\section*{The recoil correction and its conventions}

A magnetic field $B$ along $z$ shifts an electron level with angular momentum $j$ and projection $m_j$ by $g\mu_BBm_j$ to first order in $B$. This defines the $g$ factor. A nucleus of finite mass $M$ moves in response to the electron, and the resulting change $\Delta g$ is the recoil correction. We derive it to first order in $m/M$, where $m$ is the electron mass, without expanding in the binding strength $Z\alpha$.

We set $\hbar=c=1$ and use Heaviside units, so that $\alpha=e^2/4\pi$. The electron charge is $e<0$, and $\mu_B=|e|/2m$. The nucleus is a spinless point of charge $-Ze$. We work at zeroth order in $\alpha$ at fixed $Z\alpha$: each photon line joins the electron to the nucleus, and closed electron loops are left out. The Coulomb gauge splits the interaction into an instantaneous potential $V$ and a quantised transverse field $\mathbf A_T$. The applied field has the potential $\mathbf A_{\rm cl}=\mathbf B\times\mathbf r/2$.

With the nucleus fixed at the origin, the electron Hamiltonian is
\begin{equation}
H=\boldsymbol\alpha\cdot\boldsymbol\pi+\beta m+V,\qquad \boldsymbol\pi=\mathbf p-e\mathbf A_{\rm cl},\qquad V=-\frac{Z\alpha}{r},
\end{equation}
where $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices. Its eigenstates $|n\rangle$ and energies $E_n$ include the field. The bound state $|a\rangle$ under study has definite $m_j$ and parity, and we assume that no state of opposite parity has the same energy.

Translations in the field are generated by the pseudomomentum $\mathbf k=\mathbf p+e\mathbf A_{\rm cl}$, whose field term has the opposite sign to that in $\boldsymbol\pi$. From $\mathbf p=-i\nabla$,
\begin{equation}\label{comm}
[k_i,\pi_l]=0,\qquad [k_i,k_l]=-ie\epsilon_{ils}B_s,\qquad [\mathbf k,H]=-i\nabla V .
\end{equation}

The electron propagator is $iG$ and the transverse photon propagator is $-id_{il}$, with
\begin{equation}
G(z)=\sum_n\frac{|n\rangle\langle n|}{z-E_n(1-i0)},\qquad
d_{il}=\int\frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot\mathbf r}\,\frac{\delta_{il}-q_iq_l/q^2}{q^2-\omega^2-i0}.
\end{equation}
The sum covers positive and negative energies. The electron couples to photons through $-e\boldsymbol\alpha\cdot\mathbf A_T$, which gives the vertex factor $ie\boldsymbol\alpha$. Joining $Ze\mathbf A_T(0)$ to this vertex by a photon line therefore replaces it by the electron operator $D_i=Ze^2d_{il}\alpha_l$. The Fourier integral gives
\begin{equation}\label{D}
\mathbf D(\omega)=Z\alpha\left[\boldsymbol\alpha\frac{e^{i|\omega|r}}{r}+(\boldsymbol\alpha\cdot\nabla)\nabla\frac{e^{i|\omega|r}-1}{\omega^2r}\right].
\end{equation}
This operator is even in $\omega$. With $\hat{\mathbf r}=\mathbf r/r$, its static limit is $\mathbf D_0=(Z\alpha/2r)[\boldsymbol\alpha+\hat{\mathbf r}(\boldsymbol\alpha\cdot\hat{\mathbf r})]$.

The first result to be derived is the level shift
\begin{equation}\label{main}
\Delta E=\frac{i}{2\pi M}\int d\omega\,\langle a|[\mathbf k-\mathbf D(\omega)]\cdot G(E_a+\omega)[\mathbf k-\mathbf D(\omega)]|a\rangle .
\end{equation}
Frequency integrals run between symmetric limits that tend to infinity. With the abbreviation $b=\mu_BBm_j$, the part of $\Delta E$ linear in $B$ is $b\,\Delta g$. The field enters through $\mathbf k$, $G$, $E_a$ and $|a\rangle$.

The second result is the closed form of the lower-order part of $\Delta g$, which the next section defines:
\begin{equation}\label{gL}
\Delta g_L=-\frac mM\,\frac{2\kappa^2E^2+\kappa mE-m^2}{2m^2j(j+1)} .
\end{equation}
Here $E$ is the zero-field energy including the rest mass. The Dirac quantum number is $\kappa=\mp(j+1/2)$ for $j=\ell\pm1/2$, where $\ell$ is the orbital quantum number, so $j(j+1)=\kappa^2-1/4$. We require $\gamma=\sqrt{\kappa^2-(Z\alpha)^2}>1/2$. The radial functions start as $r^\gamma$, so this condition makes $\langle\mathbf p^2\rangle$ finite and removes the boundary terms at the origin.

\section*{Tools for both routes}

\subsection*{Separating the lower-order part}

Put $\nu=E_a-E_n$, and let a product $XY$ of light-face letters stand for $\mathbf X_{an}\cdot\mathbf Y_{na}$. Taking matrix elements of the last commutator in \eqref{comm} gives
\begin{equation}\label{force}
\nu\,\mathbf k_{na}=-i(\nabla V)_{na},\qquad \nu\,\mathbf k_{an}=i(\nabla V)_{an}.
\end{equation}
The contribution of each intermediate state to the integrand of \eqref{main} splits into partial fractions:
\begin{equation}
\frac{(k-D)(k-D)}{\omega+\nu}=\frac{(D+\nu k/\omega)(D+\nu k/\omega)}{\omega+\nu}+\frac{kk-kD-Dk}{\omega}-\frac{\nu\,kk}{\omega^2}.
\end{equation}
We read $1/\omega$ as $1/(\omega+i0)$. The last term then integrates to zero. For an even function $f$ the principal value vanishes, and $(i/2\pi)\int d\omega\,f(\omega)/(\omega+i0)=f(0)/2$. Summing the middle term over the complete set of states gives the lower-order part,
\begin{equation}\label{EL}
\Delta E_L=\frac1{2M}\langle a|\mathbf k^2-\mathbf k\cdot\mathbf D_0-\mathbf D_0\cdot\mathbf k|a\rangle .
\end{equation}
By \eqref{force}, the first term gives the remainder,
\begin{equation}\label{EH}
\Delta E_H=\frac{i}{2\pi M}\int d\omega\,\langle a|\Big[\mathbf D+\frac{i\nabla V}{\omega+i0}\Big]\cdot G(E_a+\omega)\Big[\mathbf D-\frac{i\nabla V}{\omega+i0}\Big]|a\rangle .
\end{equation}
Their terms linear in $B$ define $\Delta g_L$ and $\Delta g_H$, and $\Delta g=\Delta g_L+\Delta g_H$.

\subsection*{The fixed-nucleus problem}

At zero field, write the upper and lower components of $|a\rangle$ as $u_1\Omega_\kappa/r$ and $iu_2\Omega_{-\kappa}/r$. The spherical spinors obey $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$, and the real column $u=(u_1,u_2)$ has unit norm. Let the Pauli matrices $\tau_x,\tau_y,\tau_z$ act on this column, and put $\eta=i\tau_y$ and $\partial=d/dr$. Then $\beta$ becomes $\tau_z$, $\boldsymbol\alpha\cdot\hat{\mathbf r}$ becomes $\tau_y$, and $\boldsymbol\alpha\cdot\mathbf p$ becomes $T=-\eta\partial+\kappa\tau_x/r$. The radial Hamiltonian $H_0=T+m\tau_z+V$ satisfies
\begin{equation}\label{radcomm}
[H_0,\eta]=2m\tau_x-\frac{2\kappa\tau_z}{r},\qquad [H_0,r\eta]=1-2\kappa\tau_z+2mr\tau_x .
\end{equation}

Since $m$ is the one dimensional parameter in $H_0$, the energy $E$ is proportional to $m$. The Hellmann--Feynman theorem then gives $\langle\tau_z\rangle=\partial E/\partial m=E/m$. The radial equations also give
\begin{equation}
\partial(u_1u_2)=m(u_1^2+u_2^2)-(E-V)(u_1^2-u_2^2),
\end{equation}
whose integral over $r$ is zero. Both commutators in \eqref{radcomm} have zero expectation value in an eigenstate. These three conditions yield
\begin{equation}\label{mom}
Z\alpha\Big\langle\frac{\tau_z}{r}\Big\rangle=\frac{m^2-E^2}{m},\quad
Z\alpha\langle\tau_x\rangle=\frac{\kappa(m^2-E^2)}{m^2},\quad
\langle r\tau_x\rangle=\frac{2\kappa E-m}{2m^2}.
\end{equation}

The field adds $W=-e\boldsymbol\alpha\cdot\mathbf A_{\rm cl}=m\mu_BB(\mathbf r\times\boldsymbol\alpha)_z$ to the Hamiltonian. For its angular part we use the projection theorem and the Pauli algebra:
\begin{equation}\label{spin}
\langle\Omega_\kappa|\sigma_z|\Omega_\kappa\rangle=\frac{m_j(1-2\kappa)}{2j(j+1)},\qquad
(\hat{\mathbf r}\times\boldsymbol\sigma)_z\,\sigma_r=\frac i2(\sigma_r\sigma_z\sigma_r-\sigma_z),
\end{equation}
with $\sigma_r=\boldsymbol\sigma\cdot\hat{\mathbf r}$. Together they give $\langle\Omega_\kappa|(\hat{\mathbf r}\times\boldsymbol\sigma)_z|\Omega_{-\kappa}\rangle=-i\kappa m_j/[j(j+1)]$. Between states of equal $\kappa$, therefore, $W$ acts as $\lambda r\tau_x$ with $\lambda=\kappa mb/[j(j+1)]$. From \eqref{mom}, to first order in $B$,
\begin{equation}\label{W}
E_1\equiv\langle W\rangle=\frac{b\kappa(2\kappa E-m)}{2mj(j+1)},\qquad
\langle VW\rangle=-\frac{b\kappa^2(m^2-E^2)}{mj(j+1)} .
\end{equation}
The fixed-nucleus $g$ factor is $g_D=E_1/b$.

\section*{First derivation: momentum balance and operator identities}

\subsection*{The formula to all orders}

This route expresses the momentum of the nucleus through the momenta of the electron and the photons. Let $\mathbf R$ and $\mathbf P$ be the position and canonical momentum of the nucleus. To first order in $1/M$ its kinetic energy is $\boldsymbol\Pi^2/2M$, with
\begin{equation}
\boldsymbol\Pi=\mathbf P+Ze\mathbf A_{\rm cl}(\mathbf R)+Ze\mathbf A_T(\mathbf R).
\end{equation}
Let $\mathbf K=\int d^3r\,\psi^\dagger\mathbf k\psi$ be the pseudomomentum of the quantised electron field $\psi$, and $\mathbf P_\gamma$ the momentum of the photons. We transform the Hamiltonian with
\begin{equation}
U=\exp[-i\mathbf R\cdot(\mathbf K+\mathbf P_\gamma)].
\end{equation}
This refers electron and photon coordinates to the nucleus: $V(\mathbf r-\mathbf R)$ becomes $V(\mathbf r)$, and $\mathbf A_T(\mathbf R)$ becomes $\mathbf A_T(0)$. By \eqref{comm}, $\boldsymbol\pi$ is unchanged. Everything apart from the nuclear kinetic energy thus becomes the fixed-nucleus theory.

For net electron number one, $[K_i,K_l]$ is a number, so the commutator series for the transformed momentum ends:
\begin{equation}
U^\dagger\mathbf PU=\mathbf P-\mathbf K-\mathbf P_\gamma-e\mathbf A_{\rm cl}(\mathbf R).
\end{equation}
The nuclear kinetic energy becomes
\begin{equation}
\frac1{2M}\big[\mathbf P_c-\mathbf K-\mathbf P_\gamma+Ze\mathbf A_T(0)\big]^2,\qquad \mathbf P_c=\mathbf P+(Z-1)e\mathbf A_{\rm cl}(\mathbf R).
\end{equation}

Here $\mathbf P_c$ is the kinetic momentum of the whole ion. Its square gives the cyclotron energy, which is the same for each internal state. Its cross term is odd under internal parity and has zero expectation value. The terms $\mathbf P_\gamma^2$ and $\mathbf K\cdot\mathbf P_\gamma$ need a photon that the electron emits and reabsorbs, which is of higher order in $\alpha$. The product $\mathbf P_\gamma\cdot\mathbf A_T(0)$ vanishes because a photon's polarisation is perpendicular to its momentum. First-order perturbation theory leaves
\begin{equation}
\Delta E=\frac{\langle\mathbf O^2\rangle}{2M},\qquad \mathbf O=\mathbf K-Ze\mathbf A_T(0),
\end{equation}
taken in the one-electron state with the vacuum value subtracted.

We evaluate this with Wick's theorem. The contraction of the two factors $\mathbf A_T(0)$ with each other cancels against the vacuum value. Each remaining $\mathbf A_T(0)$ ends on the electron line, so each $\mathbf O$ acts as the vertex $\mathbf k-\mathbf D(\omega)$. The electron takes up energy $\omega$ at one vertex, propagates with $iG(E_a+\omega)$, and returns the energy at the other. The two orders of the vertices give the time-ordered product
\begin{equation}
\langle\mathcal T\,\mathbf O(t)\cdot\mathbf O(0)\rangle=\int\frac{d\omega}{2\pi}\,(e^{-i\omega t}+e^{i\omega t})\,\langle a|(\mathbf k-\mathbf D)\cdot iG(E_a+\omega)(\mathbf k-\mathbf D)|a\rangle .
\end{equation}
As $t\to0$ the sum of exponentials tends to 2. Division by $2M$ gives \eqref{main}.

\subsection*{The closed form}

We reduce \eqref{EL} with the Dirac equation in the field, so expectation values here refer to the field-dependent state. Let $\mathbf L$ be the orbital angular momentum and $\boldsymbol\Sigma/2$ the spin. Expanding the squares gives $\mathbf k^2=\boldsymbol\pi^2+2eBL_z$ and $(\boldsymbol\alpha\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2-eB\Sigma_z$. Hence
\begin{equation}
\mathbf k^2=(\boldsymbol\alpha\cdot\boldsymbol\pi)^2+2eB\,(L_z+\Sigma_z/2).
\end{equation}
The last bracket has the eigenvalue $m_j$, and $2eBm_j=-4mb$. Since $\boldsymbol\alpha\cdot\boldsymbol\pi|a\rangle=(E_a-\beta m-V)|a\rangle$,
\begin{equation}\label{k2}
\langle\mathbf k^2\rangle=\langle(E_a-\beta m)^2\rangle-2\langle V(E_a-\beta m)\rangle+\langle V^2\rangle-4mb .
\end{equation}

For the photon term, the commutator $i[H,\hat{\mathbf r}]=[\boldsymbol\alpha-\hat{\mathbf r}(\boldsymbol\alpha\cdot\hat{\mathbf r})]/r$ lets us write
\begin{equation}
\mathbf D_0=-V\boldsymbol\alpha-\frac i2Z\alpha\,[H,\hat{\mathbf r}].
\end{equation}
Because $\boldsymbol\alpha\cdot\mathbf k=\boldsymbol\alpha\cdot\boldsymbol\pi-2W$, the first piece contributes $-2\langle V(E_a-\beta m-V)\rangle+4\langle VW\rangle$ to the symmetrised product with $\mathbf k$. In the second piece we move the commutator onto $\mathbf k$:
\begin{equation}
\langle[H,\hat{\mathbf r}]\cdot\mathbf k\rangle=-\langle\hat{\mathbf r}\cdot[H,\mathbf k]\rangle=-i\langle dV/dr\rangle .
\end{equation}
The opposite order gives the same value, so this piece contributes $-Z\alpha\langle dV/dr\rangle=-\langle V^2\rangle$. The sum is
\begin{equation}
\langle\mathbf k\cdot\mathbf D_0+\mathbf D_0\cdot\mathbf k\rangle=-2\langle V(E_a-\beta m)\rangle+\langle V^2\rangle+4\langle VW\rangle .
\end{equation}
Subtracting it from \eqref{k2} cancels two of the potential terms:
\begin{equation}
2M\Delta E_L=E_a^2+m^2-2E_am\langle\beta\rangle-4mb-4\langle VW\rangle .
\end{equation}

To first order in the field, $E_a=E+E_1$. At fixed $eB$, the energy $E$ is proportional to $m$ and $E_1$ to $1/m$. The Hellmann--Feynman theorem therefore gives $m\langle\beta\rangle=E-E_1$, and to this order
\begin{equation}
2M\Delta E_L=m^2-E^2+2EE_1-4mb-4\langle VW\rangle .
\end{equation}
We insert \eqref{W} and use $4j(j+1)=4\kappa^2-1$. The terms linear in $B$ are
\begin{equation}
2Mb\,\Delta g_L=\frac{b}{mj(j+1)}\big[\kappa E(2\kappa E-m)-m^2(4\kappa^2-1)+4\kappa^2(m^2-E^2)\big].
\end{equation}
The square bracket equals $-(2\kappa^2E^2+\kappa mE-m^2)$, which proves \eqref{gL}.

\section*{Second derivation: nuclear propagator and perturbed wave function}

\subsection*{The formula to all orders}

This route stays in the laboratory frame and expands in the displacement $\mathbf R$ of the nucleus. We tie the nucleus to the origin by an auxiliary spring of frequency $\omega_0$, expand in $1/M$, and then let $\omega_0\to0$. We also smooth $V$ near the origin until the diagrams have been added, so that $\langle\nabla^2V\rangle$ is finite. The nuclear Lagrangian, apart from the Coulomb coupling, is
\begin{equation}
\mathcal L=\frac M2(\dot{\mathbf R}^2-\omega_0^2\mathbf R^2)-Ze\,\dot{\mathbf R}\cdot[\mathbf A_{\rm cl}(\mathbf R)+\mathbf A_T(\mathbf R)].
\end{equation}

In the path-integral Feynman rules, the first term gives the displacement the propagator $i\delta_{il}/[M(\omega^2-\omega_0^2+i0)]$. Each nuclear line carries a factor $1/M$, so we keep the diagrams with one such line. The term with $\mathbf A_{\rm cl}$ is quadratic in $\mathbf R$. Inserting it cuts one line into two, which is of order $1/M^2$. The part of $\mathbf A_T(\mathbf R)$ linear in $\mathbf R$, contracted with the accompanying $\dot{\mathbf R}$, is odd in $\omega$ and integrates to zero.

The remaining coupling energy $Ze\dot{\mathbf R}\cdot\mathbf A_T(0)$ reaches the electron through \eqref{D}. Adding the Taylor expansion of $V(\mathbf r-\mathbf R)$ gives the perturbation
\begin{equation}
\delta H=-\mathbf R\cdot\nabla V+\dot{\mathbf R}\cdot\mathbf D+\tfrac12(\mathbf R\cdot\nabla)^2V .
\end{equation}
For a displacement varying as $e^{-i\omega t}$, the linear vertex is $\boldsymbol\Gamma(\omega)=-\nabla V-i\omega\mathbf D(\omega)$. Its expectation value in $|a\rangle$ vanishes by parity. Two diagrams remain: the nuclear line joins two linear vertices on the electron line, or it closes on the quadratic vertex. Their sum is
\begin{equation}\label{loop}
\Delta E=\frac{i}{2\pi M}\int d\omega\,\frac{\langle a|\boldsymbol\Gamma(-\omega)\cdot G(E_a+\omega)\boldsymbol\Gamma(\omega)+\frac12\nabla^2V|a\rangle}{\omega^2-\omega_0^2+i0}.
\end{equation}

Equation \eqref{force} turns the forces into pseudomomenta:
\begin{equation}
\boldsymbol\Gamma(\omega)_{na}=-i(\nu\mathbf k+\omega\mathbf D)_{na},\qquad
\boldsymbol\Gamma(-\omega)_{an}=i(\nu\mathbf k+\omega\mathbf D)_{an}.
\end{equation}
Likewise $\nabla^2V=-[k_i,[k_i,H]]$ gives the sum rule $\frac12\langle\nabla^2V\rangle=-\sum_n\nu\,kk$. Each intermediate state thus contributes to the numerator of \eqref{loop} the amount
\begin{equation}
\frac{(\nu k+\omega D)(\nu k+\omega D)}{\omega+\nu}-\nu\,kk=\omega^2\,\frac{(k-D)(k-D)}{\omega+\nu}+\omega\,(kD+Dk-kk).
\end{equation}
The right side follows from $\nu k+\omega D=(\omega+\nu)k-\omega(k-D)$. Its last term is odd in $\omega$ and integrates to zero.

What remains is the integrand of \eqref{main} multiplied by $\omega^2/(\omega^2-\omega_0^2+i0)$. The vector $\mathbf k-\mathbf D$ connects $|a\rangle$ to states of opposite parity, for which $\nu\ne0$ by assumption. There is therefore no pole at $\omega=0$, and the extra factor can be replaced by 1 as $\omega_0\to0$. Removing the smoothing of $V$ gives \eqref{main}.

\subsection*{The closed form}

We now construct the change of the wave function in the field. To first order in $B$, the operator in \eqref{EL} is $h+h_1$, with
\begin{equation}
h=\mathbf p^2-\mathbf p\cdot\mathbf D_0-\mathbf D_0\cdot\mathbf p,\qquad
h_1=2e\mathbf A_{\rm cl}\cdot(\mathbf p-\mathbf D_0)=eBL_z-VW .
\end{equation}
The last form uses $\mathbf A_{\rm cl}\cdot\hat{\mathbf r}=0$. Since $h$ conserves angular momentum and parity, it selects from the perturbed state the part $\delta u$ with unchanged $\kappa$. Hence
\begin{equation}\label{two}
2Mb\,\Delta g_L=2\langle\delta u|h|u\rangle+\langle h_1\rangle .
\end{equation}

In radial form $\mathbf p^2$ is $T^2$, and $\mathbf p\cdot\mathbf D_0+\mathbf D_0\cdot\mathbf p$ is $(Z\alpha/2)\{1/r,\,T-\eta\partial\}$, where braces denote the anticommutator. Multiplying out gives two equivalent forms:
\begin{equation}\label{h}
\begin{split}
h&=-\partial^2+\frac{\kappa(\kappa+\tau_z)}{r^2}+Z\alpha\,\eta\Big\{\frac1r,\partial\Big\}-\frac{Z\alpha\kappa\tau_x}{r^2}\\
&=(H_0-m\tau_z)^2-Z\alpha[\partial,H_0].
\end{split}
\end{equation}
The first shows that $h$ does not contain $m$. The second gives $\langle h\rangle=\langle(E-m\tau_z)^2\rangle=m^2-E^2$.

The correction $\delta u$ obeys $(E-H_0)\delta u=\lambda(r\tau_x-\langle r\tau_x\rangle)u$. By \eqref{radcomm}, the perturbation is the sum of a commutator, a constant and a change of mass:
\begin{equation}
r\tau_x=\frac{[H_0,r\eta]-1+2\kappa\tau_z}{2m}.
\end{equation}
The commutator is handled by $(E-H_0)r\eta u=-[H_0,r\eta]u$. For the mass term, differentiating the radial equation with respect to $m$ gives $(E-H_0)\partial_mu=(\tau_z-E/m)u$. The solution is therefore
\begin{equation}
\delta u=\frac{\lambda}{2m}\,(2\kappa\,\partial_mu-r\eta u).
\end{equation}
It is orthogonal to $u$, because the norm of $u$ is independent of $m$ and $\eta$ is antisymmetric. It follows that
\begin{equation}
2\langle\delta u|h|u\rangle=\frac{\lambda}{2m}\big(2\kappa\,\partial_m\langle h\rangle+\langle[r\eta,h]\rangle\big).
\end{equation}

As $\langle h\rangle$ is proportional to $m^2$, its derivative is $2(m^2-E^2)/m$. The first form in \eqref{h} gives
\begin{equation}
[r\eta,h]=-2(H_0-m\tau_z)-\frac{2Z\alpha\kappa\tau_z}{r}.
\end{equation}
The first term has zero expectation value, and by \eqref{mom} the second gives $-2\kappa(m^2-E^2)/m$. Thus
\begin{equation}\label{wave}
2\langle\delta u|h|u\rangle=\frac{b\kappa^2(m^2-E^2)}{mj(j+1)}.
\end{equation}

For $\langle h_1\rangle$ we apply \eqref{spin} to both components of the state. This gives $\langle\Sigma_z\rangle=m_j(1-2\kappa E/m)/[2j(j+1)]$. With $\langle L_z\rangle=m_j-\langle\Sigma_z\rangle/2$, $eB=-2m\mu_BB$ and \eqref{W},
\begin{equation}\label{direct}
\langle h_1\rangle=\frac{b}{mj(j+1)}\big[\kappa^2(m^2-E^2)-m^2(2\kappa^2-1)-\kappa mE\big].
\end{equation}
When \eqref{wave} and \eqref{direct} are added, the terms $\kappa^2m^2$ cancel and leave $-b(2\kappa^2E^2+\kappa mE-m^2)/[mj(j+1)]$. Equation \eqref{two} then gives \eqref{gL} again.

\section*{The ground state of $^{12}\mathrm C^{5+}$}

The $1s$ state has $\kappa=-1$, $j=1/2$ and $E=m\gamma$. Equations \eqref{W} and \eqref{gL} give $g_D=\frac23(1+2\gamma)$ and
\begin{equation}
\Delta g_L=\frac{2m}{3M}(1-\gamma)(1+2\gamma)=\frac mM\Big[(Z\alpha)^2-\frac{(Z\alpha)^4}{12}+O\big((Z\alpha)^6\big)\Big].
\end{equation}
Hence $\Delta g_L/g_D=m(1-\gamma)/M$: for this state the fractional change equals the binding energy divided by the rest energy of the nucleus.

For carbon we take $Z=6$ and an atomic mass of $12$ amu. We obtain $M$ by subtracting six electron masses, leaving out the electronic binding energy. Then $Z\alpha=0.043784$, $m/M=4.5728 \times 10^{-5}$ and $g_D=1.998721$. The closed form gives
\begin{equation}
\Delta g_L=8.76479 \times 10^{-8}.
\end{equation}
The two displayed terms of the series are $8.76619 \times 10^{-8}$ and $-1.40 \times 10^{-11}$. In a field of $4$ T, the fixed-nucleus spin-flip frequency is $111.90$ GHz, and $\Delta g_L$ raises it by $4.91$ kHz. These numbers refer to the lower-order part; the full correction adds $\Delta g_H$ from \eqref{EH}.

The plot below shows $\Delta g_L$ for the $1s$ state in units of $m/M$, which removes the dependence on the nuclear mass, over the range $Z<118.7$ allowed by $\gamma>1/2$. For light ions such as carbon, the closed form is indistinguishable on this scale from the first term of its series and from the first two terms together. For heavy ions both truncations lie visibly above it, and the $(Z\alpha)^4$ term removes only part of the excess.

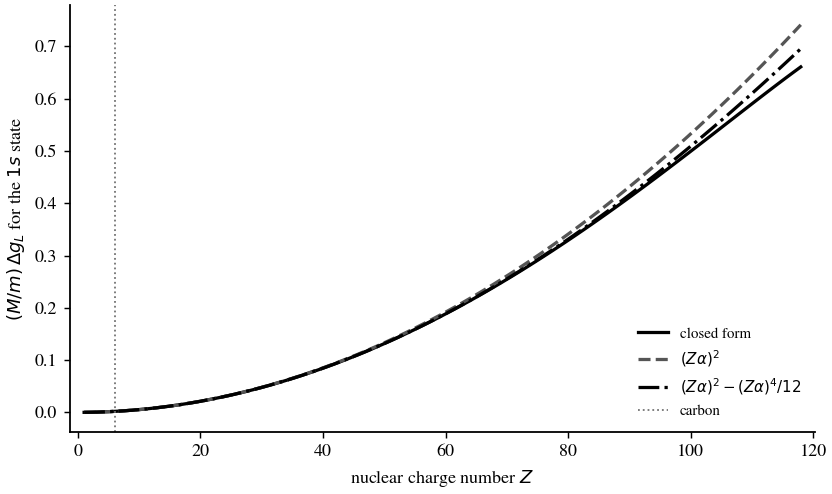

\section*{What each route assumes}

\textbf{Both routes} take a spinless point nucleus, a uniform field, first order in $m/M$ and zeroth order in $\alpha$ at fixed $Z\alpha$. Both require that no state of opposite parity share the energy $E_a$, and both use symmetric frequency limits. They share the propagators, the definition \eqref{EL} of the lower-order part and the fixed-nucleus averages \eqref{mom}. The closed form needs $\gamma>1/2$ and is the term linear in $B$.

\textbf{The first route} assumes a free ion, so that translation symmetry removes $\mathbf R$ from the internal problem. It treats the transformed kinetic energy in first-order perturbation theory and takes $\langle\mathbf O^2\rangle$ as the equal-time limit of a time-ordered product. Its closed form uses the Coulomb identity $Z\alpha\,dV/dr=V^2$ and the scaling of $E$ and $E_1$ with $m$. It needs no perturbed wave function.

\textbf{The second route} assumes an order of limits: the expansion in $1/M$ comes first, and the spring and the smoothing of $V$ are removed after the two diagrams have been added. It also assumes that these limits can be exchanged with the sum over states and the frequency integral. Translation symmetry enters through \eqref{force} and the sum rule. Its closed form uses first-order perturbation theory for the state, the rotational symmetry of $h$, and the Coulomb form of $V$ in \eqref{h} and in the proportionality of $E$ to $m$.